Acoustic radiation damping of an adsorbate mode: a model with three variables

1. The statement and its conventions

A molecule that swings on a surface pushes on the solid at its own frequency, and the solid carries energy away as sound. For an isolated mode of mass m and angular frequency ω0, the energy loss rate in the low-frequency limit is

g = C m ω0⁴ / (ρ cT³).   (1)

Here ρ is the density of the solid and cT its transverse sound speed. C is a pure number. For an isotropic half-space it depends on the direction of the motion and on the ratio of the transverse to the longitudinal sound speed.

The amplitude of the mode falls as exp(−gt/2), and its energy, averaged over a period, falls as exp(−gt). The lifetime is 1/g.

The setting is the frustrated translation of CO on Pt(111), the swinging of the molecule parallel to the surface. The model rests on these premises:
- CO moves as one rigid mass.
- All forces are linear in the displacements.
- Sound is the only loss channel.
- The metal is an elastic continuum.

Sections 2 to 5 solve a scalar model of this kind in closed form. Section 6 compares it with the full elastic half-space.

2. The model

The solid fills the half-space z > 0. It has one displacement component u, along the motion of the molecule, and one stiffness μ:

ρ ∂²u/∂t² = μ ∇²u,  c = √(μ/ρ).

The flat surface is free, so ∂u/∂z = 0 there. This scalar solid has one sound speed, and c takes the place of cT.

The bonding site is a rigid, massless hemisphere of radius a, centred on the surface. It is called the foot, and its displacement is y(t). The molecule has displacement q(t) and is tied to the foot by a spring k.

No wave comes in from the depth, so the foot sends out a spherical wave:

u(r,t) = (a/r) y(t − (r − a)/c).   (2)

This satisfies the wave equation and equals y at r = a. It depends on r alone, so ∂u/∂z is proportional to z and vanishes on the flat surface.

The force needed to move the foot is the stress −μ ∂u/∂r at r = a times the area 2πa²:

F = K (y + τ dy/dt),  K = 2πμa,  τ = a/c.   (3)

Equation (3) holds at every frequency. The whole half-space acts on the foot as a spring K in parallel with a dashpot Kτ. The model therefore has three variables: q, dq/dt and y.

3. Solution in closed form

The equations of motion are

m d²q/dt² = −k(q − y),  k(q − y) = K(y + τ dy/dt).

With q and y proportional to exp(st), they give a cubic equation:

s³ + [(k + K)/(Kτ)] s² + (k/m) s + k/(mτ) = 0.   (4)

An oscillating solution is a complex pair of roots, and the third root is real. Write the cubic as

(s² + g s + ω0²)(s + b) = 0.

The pair is s = −g/2 ± i√(ω0² − g²/4), so g is the energy loss rate and ω0 is the modulus of the complex frequency. The real root describes a foot displacement that relaxes at rate b.

Comparing coefficients gives

b + g = (k + K)/(Kτ),
ω0² + b g = k/m,
b ω0² = k/(mτ).

The last two lines give b = ω0²/(ω0²τ − g) and k = mτbω0². Put both into the first line and multiply by ω0²τ − g. The result is

g (1 + ω0²τ² − gτ) = mτω0⁴/K.   (5)

On the right, τ/K = 1/(2πμc) = 1/(2πρc³). The radius a cancels. Define

g0 = m ω0⁴ / (2πρc³).   (6)

Equation (5) is then a quadratic equation for g, with the solution

g = { 1 + ω0²τ² − √[(1 + ω0²τ²)² − 4 g0τ] } / (2τ).   (7)

The choice of root follows from the sign of b. A passive model needs b > 0, hence g < ω0²τ. Set g = ω0²τ in the difference of the left and right sides of (5), which is ω0²τ − g0. It is positive when mω0² < K. The value ω0²τ then lies between the two roots of the quadratic, and the smaller root is the admissible one. With b > 0 the spring constant k = mτbω0² is positive too.

4. The low-frequency limit

Keep a, c, m and ρ fixed and let ω0 go to zero. Then ω0τ and g0τ vanish, and (7) gives g/g0 → 1. This is statement (1) with

C = 1/(2π).

The first correction follows from (5), because gτ is of fourth order in ω0:

g/g0 = 1 − (ω0τ)² + terms of fourth order.   (8)

The limit thus requires ω0a/c to be small: the foot must be small compared with the wavelength divided by 2π.

An energy balance explains the fourth power. Let the molecule swing with amplitude Q.
- The force on the foot has amplitude mω0²Q.
- At low frequency the foot moves with amplitude Y = mω0²Q/K.
- The dashpot takes the mean power Kτω0²Y²/2.
- The stored energy is mω0²Q²/2.

The ratio of power to energy is mτω0⁴/K, which is g0. The squared force contributes ω0⁴, the squared velocity per unit force contributes ω0², and division by the stored energy removes ω0².

5. Numbers

The stiffness comes from compiled room-temperature constants of Pt (Blaschke): C11 = 346.7 GPa, C12 = 250.7 GPa and C44 = 76.5 GPa. The model solid is isotropic, with the Voigt averages

μ = (C11 − C12 + 3C44)/5 = 65.1 GPa,
λ + 2μ = (3C11 + 2C12 + 4C44)/5 = 370 GPa.

The second modulus, in which λ is the first Lamé constant, enters in Section 6.

Three parameters are assumed: a density of 21000 kg/m³, a foot radius of 0.1 nm and a vibrational quantum ħω0 of 6 meV. The mass of CO is 28 amu. The rates below are therefore those of the model.

The steps are:
- Sound speed: c = √(μ/ρ) = 1760 m/s.
- Angular frequency: ω0 = 9.12 × 10¹² s⁻¹.
- Delay time of the foot: τ = a/c = 0.0568 ps, so ω0τ = 0.518.
- Foot stiffness: K = 40.9 N/m. It exceeds mω0² = 3.86 N/m, so the root in (7) is the admissible one.
- Limiting rate from (6): g0 = 4.46 × 10¹¹ s⁻¹.
- Rate from (7): g = 3.57 × 10¹¹ s⁻¹.
- Lifetime: 1/g = 2.80 ps.
- Spring between molecule and foot: k = 4.18 N/m.

During one lifetime the molecule completes 4.06 oscillations.

The table repeats the calculation for lower quanta. The mass, the solid and the foot stay the same, and k is adjusted to give the stated ω0.

ħω0 (meV) | ω0τ | g0 (s⁻¹) | g (s⁻¹) | g/g0
1 | 0.0863 | 3.44 × 10⁸ | 3.41 × 10⁸ | 0.993
2 | 0.173 | 5.50 × 10⁹ | 5.35 × 10⁹ | 0.971
4 | 0.345 | 8.81 × 10¹⁰ | 7.90 × 10¹⁰ | 0.897
6 | 0.518 | 4.46 × 10¹¹ | 3.57 × 10¹¹ | 0.801

The last column approaches 1 as the quantum falls, as (8) requires.

A compiled Debye temperature of Pt is 240 K (Wikipedia). The assumed quantum is 0.290 of the corresponding Debye quantum. At this frequency the rate of the model is 0.801 of its limiting value. By (8) the leading correction is −(ω0a/c)², which depends on the foot radius as well as on the frequency.

The plot below shows g/g0 against the quantum for foot radii of 0.1 nm and 0.05 nm, with the mass and the solid held fixed and k adjusted to give each ω0. The smaller foot stays closer to the limit. For the larger one, (8) without its fourth-order terms falls below the full result as the quantum grows, and at 6 meV it gives 0.732 instead of 0.801.

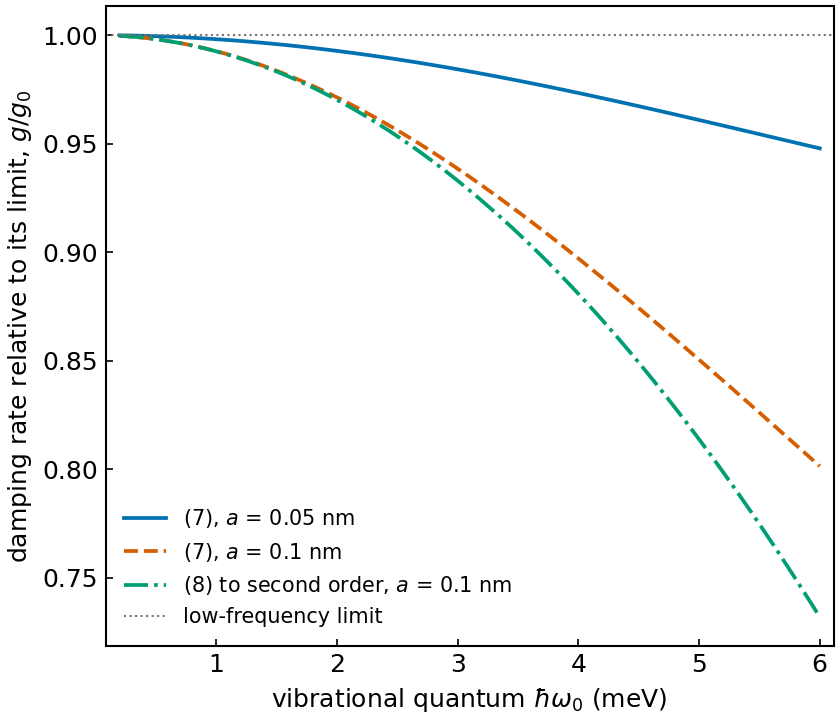

6. Comparison with the full elastic half-space

From surface response to damping rate

Let a force F exp(−iωt) on a small contact move it by G(ω)F. For the molecule on its spring, mω²q = F and q = F/k + GF. Hence

1/(mω²) = 1/k + G(ω).

Insert ω = ω0 − ig/2 and keep the leading order at low frequency. The imaginary part gives

g = m ω0³ Im G(ω0).   (9)

In the scalar model G = 1/[K(1 − iωτ)]. Its imaginary part tends to ωτ/K, and (9) returns g0.

If Im G = Cω/(ρcT³), equation (9) becomes statement (1). It remains to find C for an isotropic solid with moduli λ and μ.

Response to a surface stress

Take surface stresses that vary as exp(ipx − iωt). Define kT = ω/cT, kL = ω/cL, αT² = p² − kT² and αL² = p² − kL². The displacement in the x–z plane is a sum of a longitudinal and a transverse wave:

ux = ip A exp(−αL z) + αT B exp(−αT z),
uz = −αL A exp(−αL z) + ip B exp(−αT z).

With D = 2p² − kT², Hooke's law gives the applied stresses at z = 0:

fx = μ(2ipαL A + D B),
fz = μ(−D A + 2ipαT B).

Solve for A and B, first with fz = 0 and then with fx = 0. With R = D² − 4p²αLαT, the surface displacements are

ux/fx = −kT² αT/(μR),  uz/fz = −kT² αL/(μR).

A stress perpendicular to both x and z drives a purely transverse wave with response 1/(μαT).

The coefficients

A point force contains all wave vectors p in the surface plane. For a tangential force, averaging over their directions gives equal weights of 1/2 to the in-plane and the perpendicular response. Hence

G(tangential) = (1/4πμ) ∫₀^∞ p dp [1/αT − kT²αT/R],
G(normal) = (1/2πμ) ∫₀^∞ p dp [−kT²αL/R].

A finite contact makes the real parts converge. The imaginary parts come from wave numbers up to that of the Rayleigh surface wave, and for these a contact much smaller than the wavelength acts as a point.

Scale the wave number as ξ = p/kT and set η = (cT/cL)² = μ/(λ + 2μ). Define d = 2ξ² − 1, tL = √|ξ² − η| and tT = √|ξ² − 1|. Outgoing waves require α = −i√(k² − p²) for p < k. The imaginary parts then have three contributions.

Range 0 < ξ < √η, where both bulk waves are radiated:
 tangential: ξ tT / (d² + 4ξ² tL tT)
 normal: ξ tL / (d² + 4ξ² tL tT)

Range √η < ξ < 1, where the transverse bulk wave is radiated:
 tangential: ξ tT d² / (d⁴ + 16ξ⁴ tL² tT²)
 normal: 4ξ³ tL² tT / (d⁴ + 16ξ⁴ tL² tT²)

Rayleigh wave, at the root ξR > 1 of R(ξ) = d² − 4ξ² tL tT:
 tangential: π ξR tT / |R′(ξR)|
 normal: π ξR tL / |R′(ξR)|

Integrate the first two contributions over their ranges and add the third. Call the sums Jt and Jn. The perpendicular response adds ∫₀¹ ξ dξ/√(1 − ξ²) = 1 to the tangential case. Therefore

C(tangential) = (1 + Jt)/(4π),  C(normal) = Jn/(2π).   (10)

Both depend on η alone, as the general statement says.

Result of the comparison

The averaged moduli give η = 0.176 and ξR = 1.06. The coefficients are:

Scalar model: C = 1/(2π) = 0.159
Isotropic half-space, tangential motion: C = 0.114
Isotropic half-space, normal motion: C = 0.119

The scalar model reproduces the dependence on m, ω0, ρ and the sound speed. Its coefficient is larger than both coefficients of the isotropic half-space, and it carries no direction or elastic ratio because its solid has one displacement component and one modulus.

For the swinging molecule the tangential coefficient applies. With the parameters of Section 5, statement (1) gives a limiting rate of 3.20 × 10¹¹ s⁻¹, which is 0.719 of g0. The corresponding lifetime is 3.12 ps. This is the low-frequency value for a point contact, so it is to be compared with g0 and not with the finite-foot rate g.

7. Exercises

Exercise 1. Replace CO by its isotopologue ¹³C¹⁸O, of mass 31 amu, and keep both springs. How does the limiting rate g0 change?

Solution. At low frequency the springs k and K act in series, so ω0² = kS/m with kS = kK/(k + K). Equation (6) becomes g0 = kS²/(2πρc³m). The rate is inversely proportional to the mass and changes by the factor 0.903.

Exercise 2. Double the stiffness μ of the solid at fixed density, mass and ω0. How does g0 change?

Solution. Since ρc³ = μ^(3/2)/ρ^(1/2), the rate changes by the factor 2^(−3/2) = 0.354.

Exercise 3. What is the smallest foot radius for which the model can have the assumed ω0?

Solution. The condition mω0² < K = 2πμa requires a > mω0²/(2πμ) = 0.00945 nm. At a smaller radius the foot is too soft: even a rigid bond between molecule and foot does not reach this ω0.